# Valley-ridge inflection for H₂ dissociating towards two equivalent hollow sites

## Problem

A hydrogen molecule dissociates on the surface of a model wiring metal. One H atom and all metal atoms are held fixed. The other H atom moves parallel to the surface with Cartesian coordinates $x$ and $y$, where $y=0$ is a mirror plane. The model potential energy for $x\ge 0$ is

$$V(x,y)=V_0(x)+\tfrac12 c\,(x_v-x)\,y^2+\tfrac14 b\,y^4,\qquad V_0(x)=A\left(\frac{x^3}{3}-\frac{L x^2}{2}\right),$$

with $A,b,c>0$ and $0<x_v<L$. The zero of energy is $V(0,0)$. All parameters are assumed:

| Parameter | Assumed value |
|---|---|
| $A$ | 1.5 eV/Å³ |
| $L$ | 1.2 Å |
| $x_v$ | 0.5 Å |
| $c$ | 2 eV/Å³ |
| $b$ | 3 eV/Å⁴ |

A steepest-descent path starts at $x_0=$ 0.1 Å with a small offset $\delta y_0=$ 0.01 Å from the mirror plane. Find

1. the valley-ridge inflection and the slope of the potential there;
2. the end of the descent path that leaves the first saddle $(0,0)$ towards positive $x$;
3. the side-valley offset at $x_1=$ 1.1 Å, and the positions and energy of the two hollow sites;
4. the offset of the displaced path at $x_v$ and at $x_1$, to first order in $\delta y_0$, and the point where it regains its starting value;
5. the final site of the displaced path.

**Conventions.** The transverse curvature is $k(x)=\partial^2V/\partial y^2$ at $y=0$. The slope on the axis is $g(x)=V_0'(x)$, and $s$ is the arc length, increasing downhill. A side valley is the set of minima of $V$ with respect to $y$ at fixed $x$. A valley-ridge inflection is a point of the path with non-zero gradient where the curvature perpendicular to the gradient changes sign, the Hessian having a zero eigenvalue in that direction. Both coordinates belong to the same atom, so mass weighting multiplies them by the same factor and leaves the steepest-descent curves unchanged.

## Solution

### Results

**The path does not split.** The curvature $k=c(x_v-x)$ changes sign at $x_v$, and side valleys open at

$$y_v^2=\frac{c\,(x-x_v)}{b},\qquad x>x_v .$$

The descent path from the first saddle nevertheless stays on $y=0$. It follows the ridge beyond $x_v$ and ends at a second saddle, $(L,0)$.

**The path becomes unstable.** To first order, a small offset obeys

$$\delta y(s)=\delta y_0\exp\left(-\int_0^s\frac{k}{|g|}\,ds'\right),$$

which for the present $V_0$ is

$$\frac{\delta y(x)}{\delta y_0}=\left(\frac{x_0}{x}\right)^{p}\left(\frac{L-x_0}{L-x}\right)^{q},\qquad p=\frac{c\,x_v}{A L},\quad q=\frac{c\,(L-x_v)}{A L}.$$

The offset shrinks up to $x_v$ and grows after it.

**Numerical answers for the model**

| Quantity | Value |
|---|---|
| Inflection point | (0.5, 0) Å |
| Slope magnitude there | 0.525 eV/Å |
| Second saddle | (1.2, 0) Å |
| Energy of the second saddle | −0.432 eV |
| Side-valley offset at $x_1$ | ±0.632 Å |
| Hollow sites | (1.50, ±0.815) Å |
| Energy of the hollow sites | −0.671 eV |
| Path offset at $x_v$ | 0.00581 Å |
| Path offset at $x_1$ | 0.0170 Å |
| Starting offset regained at | $x=$ 0.985 Å |

The displaced path ends in the hollow site on its own side of the mirror plane.

### 1. Inflection point

The gradient components are

$$\frac{\partial V}{\partial x}=-A x(L-x)-\tfrac12 c\,y^2,\qquad \frac{\partial V}{\partial y}=y\left[c(x_v-x)+b y^2\right].$$

On the axis the second component vanishes, so the gradient points along $x$. The mixed derivative $-cy$ vanishes there too, and the Hessian is diagonal with elements $A(2x-L)$ and $k=c(x_v-x)$. The element $k$ belongs to the direction perpendicular to the gradient and changes sign at $x_v$. The slope at that point has the magnitude

$$|g(x_v)|=A x_v(L-x_v).$$

Insertion gives (1.5 eV/Å³)(0.5 Å)(0.700 Å) = 0.525 eV/Å. It is not zero, so the point is a valley-ridge inflection and not a stationary point.

### 2. The path along the ridge

Steepest descent follows the direction $-\nabla V/|\nabla V|$. For $0<x<L$ on the axis, $|g|=Ax(L-x)>0$, so this direction field is smooth around every such point. The uniqueness theorem for ordinary differential equations then allows one path through each of them. Since $\partial V/\partial y=0$ at $y=0$, that path is the axis itself. No branching occurs at $x_v$.

At $(0,0)$ the Hessian elements are $-AL<0$ and $cx_v>0$. This is the first saddle, and its downhill direction is the $x$ axis. The gradient next vanishes at $(L,0)$, where the elements are $+AL>0$ and

$$k(L)=-c(L-x_v),$$

which equals −1.40 eV/Å². One curvature is positive and one negative, so the path ends at a second saddle. Its energy is

$$V(L,0)=-\frac{A L^3}{6},$$

or −(1.5 eV/Å³)(1.2 Å)³/6 = −0.432 eV.

### 3. Side valleys and hollow sites

For $x>x_v$, the condition $\partial V/\partial y=0$ has the off-axis solutions $y_v^2=c(x-x_v)/b$. There $\partial^2V/\partial y^2=2by_v^2>0$, so they are minima at fixed $x$. At $x_1$ the offset is

$$y_v(x_1)=\sqrt{\frac{c\,(x_1-x_v)}{b}},$$

that is, the square root of (2 eV/Å³)(0.600 Å)/(3 eV/Å⁴), which is 0.632 Å. Substitution into $V$ gives the height of the ridge above the side valley:

$$V(x,0)-V(x,y_v)=\frac{c^2(x-x_v)^2}{4b}.$$

At $x_1$ this height is 0.120 eV.

A hollow site also requires $\partial V/\partial x=0$. With $y^2=y_v^2$ this becomes

$$x^2-(L+d)x+d\,x_v=0,\qquad d=\frac{c^2}{2bA}.$$

The units of $d$ are (eV/Å³)²/[(eV/Å⁴)(eV/Å³)] = Å, and its value is 0.444 Å. The quadratic is positive at $x=0$ and negative at both $x_v$ and $L$. Its smaller root is therefore below $x_v$, where $y_v^2<0$, and gives no real point. The larger root lies beyond $L$:

$$x_m=\frac{L+d+\sqrt{(L+d)^2-4d\,x_v}}{2},\qquad y_m=\sqrt{\frac{c\,(x_m-x_v)}{b}}.$$

The values are $x_m=$ 1.50 Å and $y_m=$ 0.815 Å.

The determinant of the Hessian at $(x_m,\pm y_m)$ is

$$2cA(x_m-x_v)(2x_m-L-d).$$

It is positive because the larger root exceeds $(L+d)/2$. Both diagonal elements, $A(2x_m-L)$ and $2by_m^2$, are positive as well. The two points are therefore minima, and the mirror plane makes them equivalent. Their energy is

$$V_m=A\left(\frac{x_m^3}{3}-\frac{L x_m^2}{2}\right)-\frac{c^2(x_m-x_v)^2}{4b},$$

which is −0.671 eV. The second saddle lies 0.239 eV above them.

### 4. Growth of a small offset

Along a path near the axis, $dy/ds=-(\partial V/\partial y)/|\nabla V|$. To first order in $y$, the numerator is $ky$ and the denominator is $|g|$. Hence

$$\frac{d\,\delta y}{ds}=-\frac{k}{|g|}\,\delta y .$$

Integration gives the exponential law. To the same order $ds=dx$, so the exponent follows from

$$\frac{k}{|g|}=\frac{c\,(x_v-x)}{A x(L-x)}=\frac{c}{A L}\left(\frac{x_v}{x}-\frac{L-x_v}{L-x}\right).$$

Its integral from $x_0$ to $x$ is

$$p\ln\frac{x}{x_0}+q\ln\frac{L-x}{L-x_0}.$$

The exponential of minus this expression is the stated product of powers.

The exponents are pure numbers:

- $p$ = (2 eV/Å³)(0.5 Å)/[(1.5 eV/Å³)(1.2 Å)] = 0.556
- $q$ = (2 eV/Å³)(0.700 Å)/[(1.5 eV/Å³)(1.2 Å)] = 0.778

At the inflection point,

$$\frac{\delta y(x_v)}{\delta y_0}=\left(\frac{x_0}{x_v}\right)^p\left(\frac{L-x_0}{L-x_v}\right)^q .$$

This ratio is 0.581, so the offset has fallen from 0.01 Å to 0.00581 Å. At $x_1$ the ratio is 1.70, and the offset is 0.0170 Å. Between these two points it has grown by a factor of 2.93.

The ratio falls from 1 until $x_v$, then rises without bound as $x\to L$. It therefore passes through 1 once more, at the solution of

$$p\ln\frac{x}{x_0}+q\ln\frac{L-x}{L-x_0}=0,\qquad x>x_v .$$

Numerical solution gives $x=$ 0.985 Å. The path thus regains its starting offset 0.485 Å beyond the inflection point. At $x_1$ the side-valley offset is still 37.1 times the first-order path offset: the opening of a side valley does not place the descent path in it.

Where does the displaced path turn away from the mirror plane, and how far must it go to regain its starting offset? The plot shows the first-order ratio $\delta y(x)/\delta y_0$ for a start at $x_0=$ 0.1 Å, with the assumed potential parameters held fixed. The ratio is smallest at the inflection point, $x_v=$ 0.5 Å, and returns to 1 only at $x=$ 0.985 Å, after which it climbs ever more steeply.

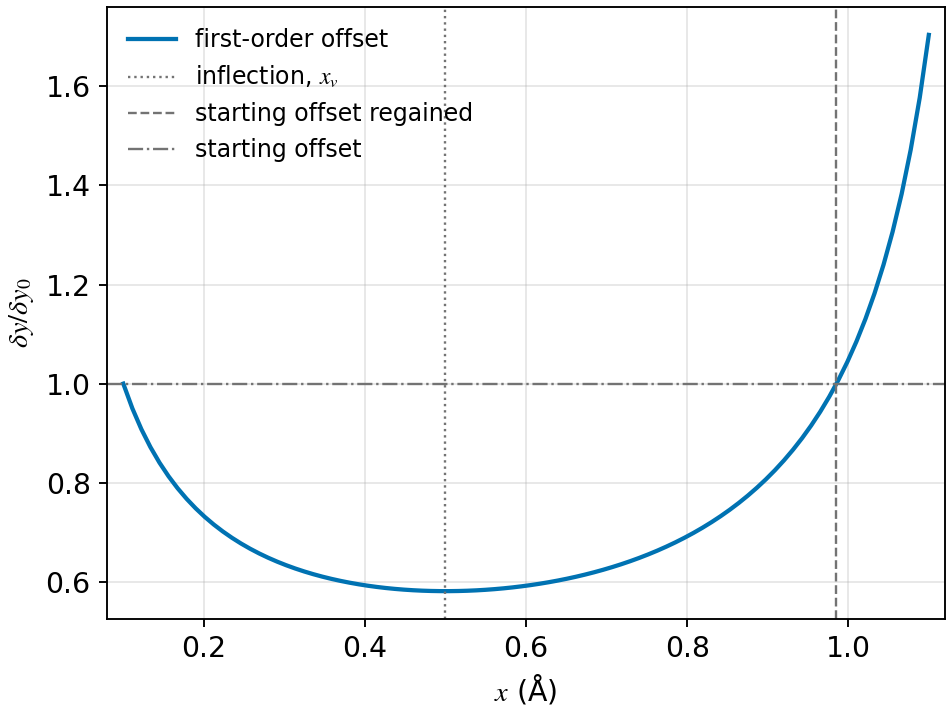

### 5. Final site

The first-order law cannot be continued to $L$, where it diverges. The final site follows from the full potential. With a parameter $\tau$ that increases downhill, the same curves obey

$$\frac{dx}{d\tau}=A x(L-x)+\tfrac12 c\,y^2,\qquad \frac{dy}{d\tau}=y\left[c(x-x_v)-b y^2\right].$$

Take a start with $0<x_0<L$ and $y>0$.

- **The path keeps its side.** The axis is itself a solution, so uniqueness forbids a crossing and $y$ stays positive. For $0<x<L$, $dx/d\tau>0$, so $x$ never falls below $x_0$.
- **The path stays bounded.** From $\tfrac12cxy^2\le\tfrac18by^4+c^2x^2/(2b)$ it follows that
$$V\ge \frac{A x^3}{3}-\left(\frac{A L}{2}+\frac{c^2}{2b}\right)x^2+\frac{b y^4}{8}.$$
The right side tends to infinity with distance in the region $x\ge0$, whereas $V$ decreases along the path.
- **The path reaches a hollow site.** A bounded descent path of a potential with isolated stationary points converges to one of them. The candidates with $x\ge x_0$ and $y\ge0$ are $(L,0)$ and $(x_m,y_m)$. Near $(L,0)$ the bracket in $dy/d\tau$ is close to $c(L-x_v)>0$, so $y$ grows and cannot tend to zero. The path ends at $(x_m,y_m)$.

The given positive offset therefore leads to the hollow site at $y=+$0.815 Å. The opposite offset leads to its mirror image, and zero offset leads to the second saddle. For starting offsets distributed symmetrically about zero, with no weight at zero itself, half of the descent paths end in each hollow site.